\section{The second-law ceiling on LED wall-plug efficiency}

An LED takes in electrical power and can also take in heat from its lattice. The light it emits carries both energy and entropy away, so the second law does not hold the ratio of radiant to electrical power below one. It sets a higher ceiling, which is derived here for a model InGaAsSb LED emitting at a vacuum wavelength of 2200 nm. The lattice temperature is $T=$ 400 K and the forward bias is $V=$ 10 mV. Then $qV=$ 10.0 meV lies below $kT=$ 34.5 meV, while the photon energy is $\varepsilon=h\nu=$ 564 meV.

Two derivations follow. The first is wrong and is marked as such: it leaves out the thermal radiation that the LED absorbs from its surroundings. The second puts that radiation back.

\section{Premises and conventions}

\begin{itemize}
\item The LED is in steady state. Its lattice is in contact with a heat reservoir at $T$, and its face looks through vacuum at a black enclosure, also at $T$.
\item The face absorbs all incident light in a narrow band around $\nu$ and reflects all light outside it. The band has an assumed width of $\Delta\lambda=$ 2 nm, and the frequency and mode occupation are taken as constant across it.
\item The quasi-Fermi-level splitting is uniform and equals $qV$, with $0\le qV<\varepsilon$. The emitted light is incoherent and follows W\"urfel's generalised Planck law.
\item Powers and heat flows are per unit area of the face. The electrical power $P$ is positive into the LED. The heat flow $Q$ is positive from the reservoir into the LED, so $Q>0$ cools the reservoir.
\item The wall-plug efficiency $\eta$ is the net radiant power, emitted minus absorbed, divided by $P$, for $P>0$.
\end{itemize}

The mean number of photons per emitted mode is
\begin{equation}
n_V=\frac{1}{\exp[(\varepsilon-qV)/kT]-1}.
\label{eq:occ}
\end{equation}
Its value at zero bias, $n_0$, is also the occupation of the thermal light that arrives from the enclosure. Here $n_0=$ 7.93 × 10⁻⁸.

The number of modes that leave unit area per unit time, counted over the hemisphere and both polarisations, is
\begin{equation}
\Gamma=\frac{2\pi\nu^2}{c^2}\,\Delta\nu,
\qquad
\Delta\nu=\frac{c\,\Delta\lambda}{\lambda^2}.
\label{eq:modes}
\end{equation}
The emitted energy flux is therefore $\Gamma\varepsilon n_V$. The entropy flux is $\Gamma s(n_V)$, where incoherent light of mean occupation $n$ has the entropy per mode
\begin{equation}
s(n)=k\left[(1+n)\ln(1+n)-n\ln n\right].
\label{eq:s}
\end{equation}

Both derivations need the combination $f(n)=\varepsilon n-Ts(n)$. Equation~\eqref{eq:occ} gives $kT\ln[(1+n_V)/n_V]=\varepsilon-qV$. The entropy can be written as $s=k\{\ln(1+n)+n\ln[(1+n)/n]\}$, so
\begin{equation}
f(n_V)=qV\,n_V-kT\ln(1+n_V).
\label{eq:f}
\end{equation}
At zero bias this becomes $f(n_0)=-kT\ln(1+n_0)$, which is negative.

\section{Wrong attempt: emitted light alone}

\textbf{This derivation is wrong. Its result must not be used for the LED described above.}

The attempt draws a boundary around the LED and lists three flows: electrical power in, heat in and emitted light out. Its energy balance is
\begin{equation}
P+Q=\Gamma\varepsilon n_V
\qquad\text{(wrong)}.
\label{eq:wrongE}
\end{equation}
With an entropy production rate $\sigma\ge0$ inside the LED, its entropy balance is
\begin{equation}
\frac{Q}{T}+\sigma=\Gamma s(n_V)
\qquad\text{(wrong)}.
\label{eq:wrongS}
\end{equation}
Eliminating $Q$ and using $\sigma\ge0$ gives
\begin{equation}
P\ge\Gamma f(n_V)
=\Gamma\left[qV\,n_V-kT\ln(1+n_V)\right]
\qquad\text{(wrong)}.
\label{eq:wrongP}
\end{equation}

The attempt now defines a flux temperature $T_F$ as emitted energy flux over emitted entropy flux, $T_F=\varepsilon n_V/s(n_V)$. As long as the right side of \eqref{eq:wrongP} is positive, the bound reads
\begin{equation}
\eta\le\frac{1}{1-T/T_F}
\qquad\text{(wrong with this }T_F\text{)}.
\label{eq:wrongTF}
\end{equation}
For $n_V\ll1$, the entropy per emitted photon is $(\varepsilon-qV)/T+k$. Hence
\begin{equation}
T_F\simeq\frac{T}{1-qV/\varepsilon+kT/\varepsilon},
\qquad
\frac{1}{1-T/T_F}\simeq\frac{\varepsilon}{qV-kT}
\qquad\text{(wrong as a limit)}.
\label{eq:wrongEta}
\end{equation}

At the stated bias, the expression evaluates to $-23.0$. The right side of \eqref{eq:wrongP} is $-0.0668$ mW\,m$^{-2}$. Since this minimum is negative, the attempt concludes that the second law sets no ceiling on $\eta$ at this bias. It even allows the LED to return electrical power to its supply while it shines. That is the wrong answer.

\section{The symptom}

The first sign is the pole in \eqref{eq:wrongEta} at $qV=kT$. The alleged ceiling goes to infinity as the bias falls towards $kT/q$ and is negative below it.

Zero bias turns this sign into a contradiction. At $V=0$ the electrical power, current times voltage, vanishes. Equation~\eqref{eq:wrongE} then requires
\begin{equation}
Q=\Gamma\varepsilon n_0>0
\qquad\text{(wrong)}.
\label{eq:symptom}
\end{equation}
For the model LED this is a steady heat flow of 1.15 mW\,m$^{-2}$ out of the reservoir and, as light, into the enclosure. Both bodies are at $T$ and no work is done. In steady state this would cool one body and warm the other from equal temperatures, which the Clausius statement of the second law forbids.

The power bound fails in the same way. At $V=0$, \eqref{eq:wrongP} permits an output of up to $\Gamma kT\ln(1+n_0)$, or 0.0705 mW\,m$^{-2}$. Steady work would then be drawn from surroundings at a single temperature, against the Kelvin--Planck statement.

\section{The faulty line}

The fault enters at \eqref{eq:wrongE}. A face that absorbs all incident light in its band takes in the energy flux $\Gamma\varepsilon n_0$ from the enclosure, and this term is missing on the left. The same omission is repeated in \eqref{eq:wrongS}, where the incoming entropy flux $\Gamma s(n_0)$ is missing. The algebra after these two lines is correct, so checking the algebra does not reveal the error.

The omission also shows which problem the attempt does solve. Its equations hold for an enclosure that sends no light into the band, as a black enclosure at absolute zero would. An LED at $T$ facing such an enclosure sits between two temperatures, and a work output is then permitted.

\section{Mended derivation}

\subsection{Balances with both light fluxes}

With the incoming radiation included, the energy and entropy balances are
\begin{equation}
P+Q+\Gamma\varepsilon n_0=\Gamma\varepsilon n_V,
\label{eq:E}
\end{equation}
\begin{equation}
\frac{Q}{T}+\Gamma s(n_0)+\sigma=\Gamma s(n_V).
\label{eq:S}
\end{equation}
Multiply \eqref{eq:S} by $T$ and subtract it from \eqref{eq:E}. The heat $Q$ drops out:
\begin{equation}
P=\Gamma\left[f(n_V)-f(n_0)\right]+T\sigma.
\label{eq:P}
\end{equation}
The smallest electrical power belongs to $\sigma=0$. With \eqref{eq:f} it is
\begin{equation}
P_{\min}=\Gamma\left[qV\,n_V-kT\ln\frac{1+n_V}{1+n_0}\right].
\label{eq:Pmin}
\end{equation}

\subsection{Sign of the minimum power}

Let $\mu$ run from zero to $qV$, and let $n(\mu)$ be the occupation \eqref{eq:occ} with $qV$ replaced by $\mu$. Its slope is $dn/d\mu=n(1+n)/kT$. Therefore
\begin{equation}
\frac{d}{d\mu}\left[\mu n-kT\ln(1+n)\right]
=n+\mu\frac{dn}{d\mu}-\frac{kT}{1+n}\frac{dn}{d\mu}
=\mu\frac{dn}{d\mu},
\label{eq:slope}
\end{equation}
because the first and third terms cancel. Integration gives
\begin{equation}
P_{\min}=\Gamma\int_0^{qV}\mu\,\frac{dn}{d\mu}\,d\mu .
\label{eq:int}
\end{equation}
The integrand is positive for $\mu>0$. Thus $P_{\min}$ vanishes at zero bias and is positive at every forward bias covered by the premises. Both contradictions of the attempt are gone.

\subsection{The ceiling}

The net radiant power is $\Gamma\varepsilon(n_V-n_0)$. Division by \eqref{eq:Pmin} gives the limit
\begin{equation}
\eta\le\eta_{\max}
=\frac{\varepsilon\,(n_V-n_0)}
{qV\,n_V-kT\ln\dfrac{1+n_V}{1+n_0}} .
\label{eq:eta}
\end{equation}
The flux-temperature form survives if $T_F$ is built from net fluxes:
\begin{equation}
\eta_{\max}=\frac{1}{1-T/T_F},
\qquad
T_F=\frac{\varepsilon\,(n_V-n_0)}{s(n_V)-s(n_0)} .
\label{eq:TF}
\end{equation}

For $n_V\ll1$ and with $u=qV/kT$, the occupation is $n_V\simeq n_0e^u$ and the logarithm in \eqref{eq:eta} tends to $n_V-n_0$. The common factor $n_0$ cancels:
\begin{equation}
\eta_{\max}\simeq\frac{\varepsilon}{kT}\,
\frac{e^u-1}{1+(u-1)e^u}.
\label{eq:low}
\end{equation}
As $u\to0$, the numerator $e^u-1$ tends to $u$ and the denominator to $u^2/2$. The ceiling then approaches $2\varepsilon/qV$. It has no pole at $qV=kT$.

\subsection{Comparison with an ideal LED}

Take an LED in which each net emitted photon costs one electron passed through the terminals, with no other current and no series resistance. It draws $P=qV\,\Gamma(n_V-n_0)$, so its efficiency is
\begin{equation}
\eta_{\mathrm{id}}=\frac{\varepsilon}{qV}.
\label{eq:ideal}
\end{equation}
This exceeds one because $qV<\varepsilon$. The extra energy is heat from the lattice, $Q=\Gamma(\varepsilon-qV)(n_V-n_0)$, and the reservoir is cooled.

The ideal LED stays below the ceiling. Subtracting \eqref{eq:int} from its electrical power gives
\begin{equation}
T\sigma=\Gamma\int_0^{qV}(qV-\mu)\,\frac{dn}{d\mu}\,d\mu>0 .
\label{eq:sigma}
\end{equation}
The ideal LED pays $qV$ for each net photon, whereas the reversible minimum charges each increment of occupation at its own $\mu$. In the limit $u\to0$ the ideal LED reaches half of the ceiling.

\section{Size of the error at the stated bias}

The table evaluates both derivations for the model LED at 400 K and 10 mV.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Wrong & Mended\\
\hline
Radiant power (mW\,m$^{-2}$) & 1.54 & 0.388\\
Minimum electrical power (mW\,m$^{-2}$) & $-0.0668$ & 0.00361\\
Flux temperature $T_F$ (K) & 383.4 & 403.8\\
Value of $1/(1-T/T_F)$ & $-23.0$ & 108\\
\hline
\end{tabular}
\end{center}

The correct ceiling is $\eta_{\max}=$ 108, where the attempt found none. The ideal LED of \eqref{eq:ideal} has $\eta_{\mathrm{id}}=$ 56.4, which is 52.4 \% of the ceiling.

Subtracting \eqref{eq:Pmin} from \eqref{eq:wrongP} shows that the attempt misses the minimum power by $-\Gamma kT\ln(1+n_0)$. This error does not depend on bias, whereas the correct minimum goes to zero with $V$. At 10 mV the size of the error is 19.5 times the correct minimum, which is why the sign of the result flips.

The relative error of the efficiency expression follows from \eqref{eq:wrongEta} and \eqref{eq:low}:
\begin{equation}
\frac{\eta_{\mathrm{wrong}}}{\eta_{\max}}-1
\simeq\frac{u}{(u-1)(e^u-1)} .
\label{eq:err}
\end{equation}
At the stated bias this is $-121$ \%. For $u>1$ the error is positive, so the attempt puts the ceiling too high. The factors $u/(u-1)$ and $1/(e^u-1)$ both fall as $u$ grows, and the error fades with rising bias. The next table uses \eqref{eq:wrongEta}, \eqref{eq:low} and \eqref{eq:ideal}.

\begin{center}
\begin{tabular}{rrrr}
\hline
$V$ (mV) & Wrong expression & $\eta_{\max}$ & $\eta_{\mathrm{id}}$\\
\hline
10 & $-23.0$ & 108 & 56.4\\
50 & 36.3 & 18.3 & 11.3\\
100 & 8.60 & 7.90 & 5.64\\
300 & 2.12 & 2.12 & 1.88\\
\hline
\end{tabular}
\end{center}

At 300 mV the relative error is down to 0.0188 \%. An agreement between the two formulas at that bias therefore says nothing about the range $qV<kT$.

How much electrical power must the LED draw for the light it gives, according to each derivation? The plot shows the ratio of electrical to radiant power, $1/\eta$, against bias for the model LED at 2200 nm, with lattice and enclosure at 400 K; the radiant power is net, except in the wrong attempt, which counts all emitted light. The wrong minimum turns negative below $qV=kT$, while the mended one stays positive and below the ideal LED, and the two minima draw together as the bias rises.

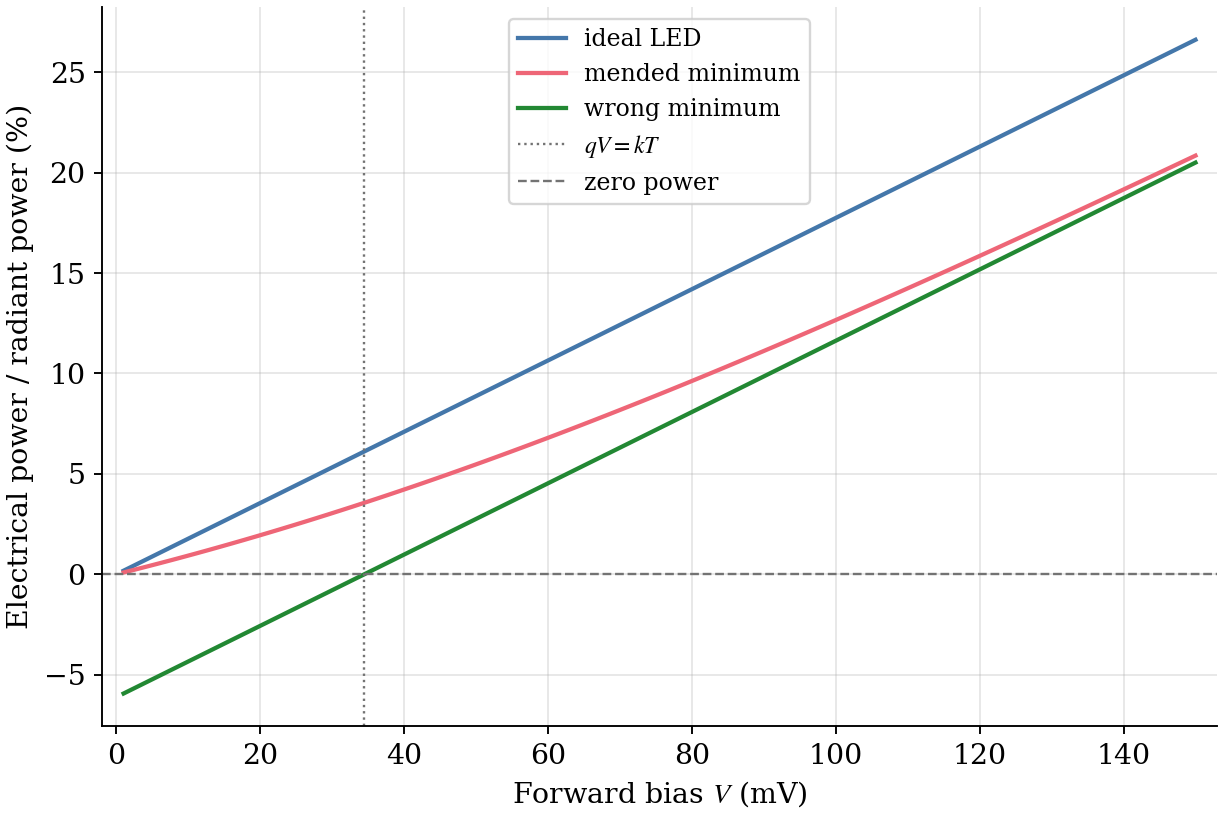

\section{Two consequences for device work}

\subsection{Quantum efficiency needed for net cooling}

Let $\eta_q$ be the number of net emitted photons per electron through the terminals. The electrical power is then $qV\,\Gamma(n_V-n_0)/\eta_q$, and the wall-plug efficiency is $\eta=\eta_q\,\varepsilon/qV$. From \eqref{eq:E}, the heat flow $Q$ equals the net radiant power minus $P$, so the lattice is cooled exactly when $\eta>1$. The condition is
\begin{equation}
\eta_q>\frac{qV}{\varepsilon}.
\label{eq:cool}
\end{equation}
For the model LED at 10 mV the threshold is 1.77 \%. The photon count in $\eta_q$ must be net. If the gross emission $\Gamma n_V$ were used instead, the count would be too high by the factor $n_V/(n_V-n_0)$, here 3.97.

\subsection{An enclosure at another temperature}

If the enclosure is at $T_a\ne T$, the incoming light has the occupation $n_a=1/[\exp(\varepsilon/kT_a)-1]$. The balances keep their form with $n_a$ in place of $n_0$, and the minimum power becomes
\begin{equation}
P_{\min}=\Gamma\left[f(n_V)-f(n_a)\right].
\label{eq:cold}
\end{equation}
The temperature in $f$ remains that of the lattice. With the enclosure at 300 K and the LED unchanged at 400 K and 10 mV, \eqref{eq:cold} gives $-0.0649$ mW\,m$^{-2}$. The negative sign is now legitimate, because the LED stands between a warmer reservoir and a cooler enclosure and could in principle work as a heat engine. The second law alone then sets no finite ceiling on $\eta$ at this bias. The finite ceiling 108 belongs to the isothermal case, so an efficiency limit at low bias has to be quoted together with the temperature of the surroundings.